# Shrinkage and metal consumption when copper and tin form Cu₃Sn

**Student:** Copper and tin react to Cu₃Sn, and no atom leaves the joint. Why should the volume change?

**Lecturer:** Conservation of atoms fixes amounts. A volume is an amount times a molar volume, and the molar volume of the compound is a separate quantity from those of the metals. Write the reaction as

$$m\,\mathrm{A}+n\,\mathrm{B}\rightarrow \mathrm{A}_m\mathrm{B}_n ,$$

with A = Cu, B = Sn, $m=3$ and $n=1$ for Cu₃Sn. Let $V_A$ and $V_B$ be the volumes per mole of atoms of the pure solids, and $V_c$ the volume per mole of formula units $\mathrm{A}_m\mathrm{B}_n$. One mole of formula units uses up the volume $mV_A+nV_B$ and produces the volume $V_c$. The fractional change, referred to the consumed metals, is

$$\delta=\frac{V_c-(mV_A+nV_B)}{mV_A+nV_B}=\frac{V_c}{mV_A+nV_B}-1 .$$

Negative $\delta$ means shrinkage.

**Student:** What if my source lists the compound's volume per mole of atoms?

**Lecturer:** One mole of formula units holds $m+n$ moles of atoms. With $\Omega_c$ per mole of atoms, $V_c=(m+n)\,\Omega_c$, so for Cu₃Sn you multiply by 4 before using the formula.

## Consumption by a planar layer

**Student:** In a joint I have layers, not moles. How much copper does a compound layer cost?

**Lecturer:** I need three premises.

1. A and B start as pure, dense, flat layers of thicknesses $L_A$ and $L_B$, in contact over an area $S$ that stays fixed.
2. Every consumed atom goes into $\mathrm{A}_m\mathrm{B}_n$ of exactly this composition. No other phase forms, nothing dissolves and nothing leaves.
3. The temperature is fixed and the solids carry no elastic strain, so the three molar volumes are constants.

Let $x$ be the moles of formula units formed per unit area. They contain $mx$ moles of A and $nx$ moles of B per unit area. The consumed thicknesses $a$ of A and $b$ of B, and the compound thickness $h$, are therefore

$$a=mV_A\,x,\qquad b=nV_B\,x,\qquad h=V_c\,x .$$

Here $h$ is the solid volume of the compound divided by $S$, with voids not counted. Eliminating $x=h/V_c$ gives

$$a=h\,\frac{mV_A}{V_c},\qquad b=h\,\frac{nV_B}{V_c}.$$

**Student:** Three copper atoms go in per tin atom. Shouldn't $a/b$ be 3?

**Lecturer:** The ratio of atoms is $m/n=3$. The ratio of thicknesses is $a/b=mV_A/(nV_B)$, because each atom brings its own volume. It equals 3 when $V_A=V_B$.

**Student:** And if the growth slows down with time?

**Lecturer:** Let $r(t)$ be the moles of formula units formed per area and time. Then $\dot a=mV_A\,r$ and $\dot h=V_c\,r$. Both start from zero, so integration gives

$$\frac{a}{h}=\frac{mV_A\int_0^t r\,dt'}{V_c\int_0^t r\,dt'}=\frac{mV_A}{V_c}.$$

The growth law cancels.

**Student:** Can I check this without trusting molar volumes?

**Lecturer:** Use mass. With molar masses $M_A$ and $M_B$, the densities are $\rho_A=M_A/V_A$, $\rho_B=M_B/V_B$ and $\rho_c=(mM_A+nM_B)/V_c$. Inserting $a$ and $b$,

$$\rho_A a+\rho_B b=\frac{h}{V_c}\,(mM_A+nM_B)=\rho_c h .$$

The mass removed from the metals equals the mass of the compound, while $a+b$ and $h$ may differ.

## Where the missing volume goes

**Student:** Suppose the joint is clamped. What is the void fraction, and a fraction of what?

**Lecturer:** Add two premises.

4. The outer faces stay at the distance $L_A+L_B$. Unreacted A stays dense and attached to its outer face, and unreacted B likewise to the other.
5. Nothing relaxes: the missing volume remains as empty voids between the unreacted metals.

The unreacted layers have thicknesses $L_A-a$ and $L_B-b$. The reaction band between them has the thickness

$$H=(L_A+L_B)-(L_A-a)-(L_B-b)=a+b .$$

Solid compound fills $h$ of it. The void volume per area is $w=a+b-h$, and the void fraction of the band is

$$f=\frac{w}{H}=1-\frac{h}{a+b}=1-\frac{V_c}{mV_A+nV_B}=-\delta .$$

This requires $\delta\le 0$. For $\delta>0$ the compound would need more room than $a+b$, which contradicts a strain-free solid between fixed faces.

**Student:** But doesn't it matter whether copper or tin does the diffusing?

**Lecturer:** Not for the total. The void volume is the fixed outer volume minus the volume of all solids, and neither term records which atoms moved. Where the voids sit does matter for the meaning of $f$. If some lay inside the unreacted copper, $w$ would be the same, but $f$ would no longer be the porosity of the band.

**Student:** If I measure the band, I get $H$, voids included. May I put that into your consumption formula?

**Lecturer:** No, that formula takes $h$. Under premises 4 and 5, $h=(1-f)H$, so

$$a=(1-f)H\,\frac{mV_A}{V_c}=H\,\frac{mV_A}{mV_A+nV_B}.$$

Using $H$ in place of $h$ would overstate the consumption by the factor $1/(1-f)$.

**Student:** Then let the clamp give way a little.

**Lecturer:** Replace the fixed distance by this: the outer faces approach by $s\,w$, where $w=fH$ is still the missing thickness, $H=a+b$, and $0\le s\le1$. The voids keep the thickness $(1-s)fH$, the solid keeps $(1-f)H$, and the band measures their sum, $(1-sf)H$. Its void fraction becomes

$$\varphi(s)=\frac{(1-s)f}{1-sf},\qquad \frac{d\varphi}{ds}=-\frac{f(1-f)}{(1-sf)^2}.$$

For $0<f<1$ the derivative is negative, so $\varphi$ falls from $f$ at $s=0$ to zero at $s=1$. The equality of void fraction and shrinkage thus belongs to $s=0$, the case without relaxation.

## A numerical illustration

**Student:** Give me a joint with numbers.

**Lecturer:** Take a model couple with the stoichiometry of Cu₃Sn. Its molar volumes are assumed: $V_A=$ 7 cm³/mol for the copper-like metal, $V_B=$ 16 cm³/mol for the tin-like metal, and $V_c=$ 34.5 cm³/mol of formula units for the compound. The layers are $L_A=$ 30 µm and $L_B=$ 10 µm thick. All of B reacts, and the outer faces are fixed without relaxation.

**Student:** First, is there enough A?

**Lecturer:** Full consumption of B means $b=L_B$, hence $x=L_B/(nV_B)$ and

$$a=L_B\,\frac{mV_A}{nV_B},\qquad h=L_B\,\frac{V_c}{nV_B}.$$

The required thickness of A is 13.1 µm, which is less than the 30 µm available. So B does run out first. The volume change is $\delta=$ −0.0676, a shrinkage. The rest follows from the same formulas:

| Quantity | Value |
|---|---|
| Consumed A, $a$ | 13.1 µm |
| Consumed B, $b$ | 10 µm |
| Solid compound, $h$ | 21.6 µm |
| Reaction band, $H=a+b$ | 23.1 µm |
| Void volume per area, $w=H-h$ | 1.56 µm |
| Void fraction of the band, $f$ | 0.0676 |
| Void fraction of the whole joint, $w/(L_A+L_B)$ | 0.0391 |

**Student:** Two void fractions from one joint?

**Lecturer:** They share the numerator $w$. The first divides by the band, the second by the whole joint, which also contains unreacted A. The first equals $-\delta$; the second is smaller by the factor $H/(L_A+L_B)$. These values belong to the model couple, since they rest on its assumed molar volumes. For another couple that meets the premises, insert its own $V_A$, $V_B$, $V_c$, $m$ and $n$.

The plot below shows both void fractions of the model couple against the consumed thickness $b$, for initial layers of 30 µm of A and 10 µm of B between fixed outer faces, without relaxation. The void fraction of the band keeps the value $-\delta$ throughout the reaction. That of the whole joint grows in proportion to $b$ and is still below the band's value when all of B has reacted.

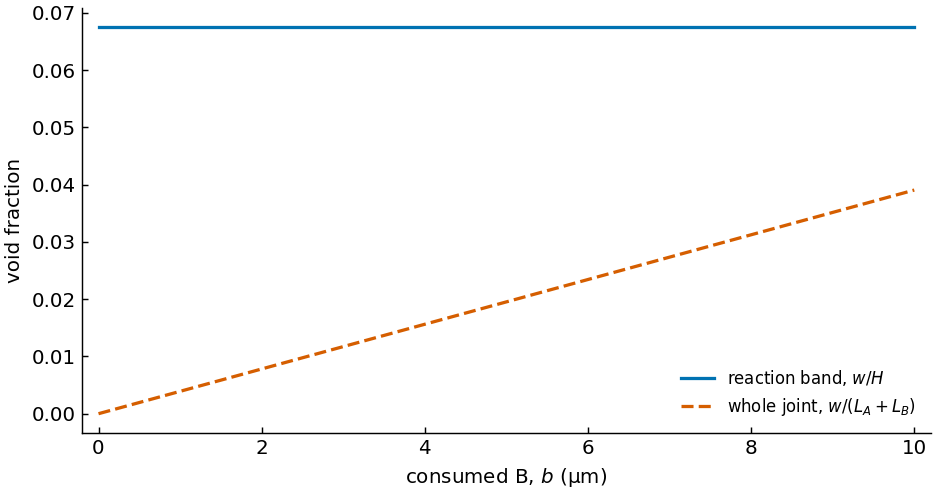

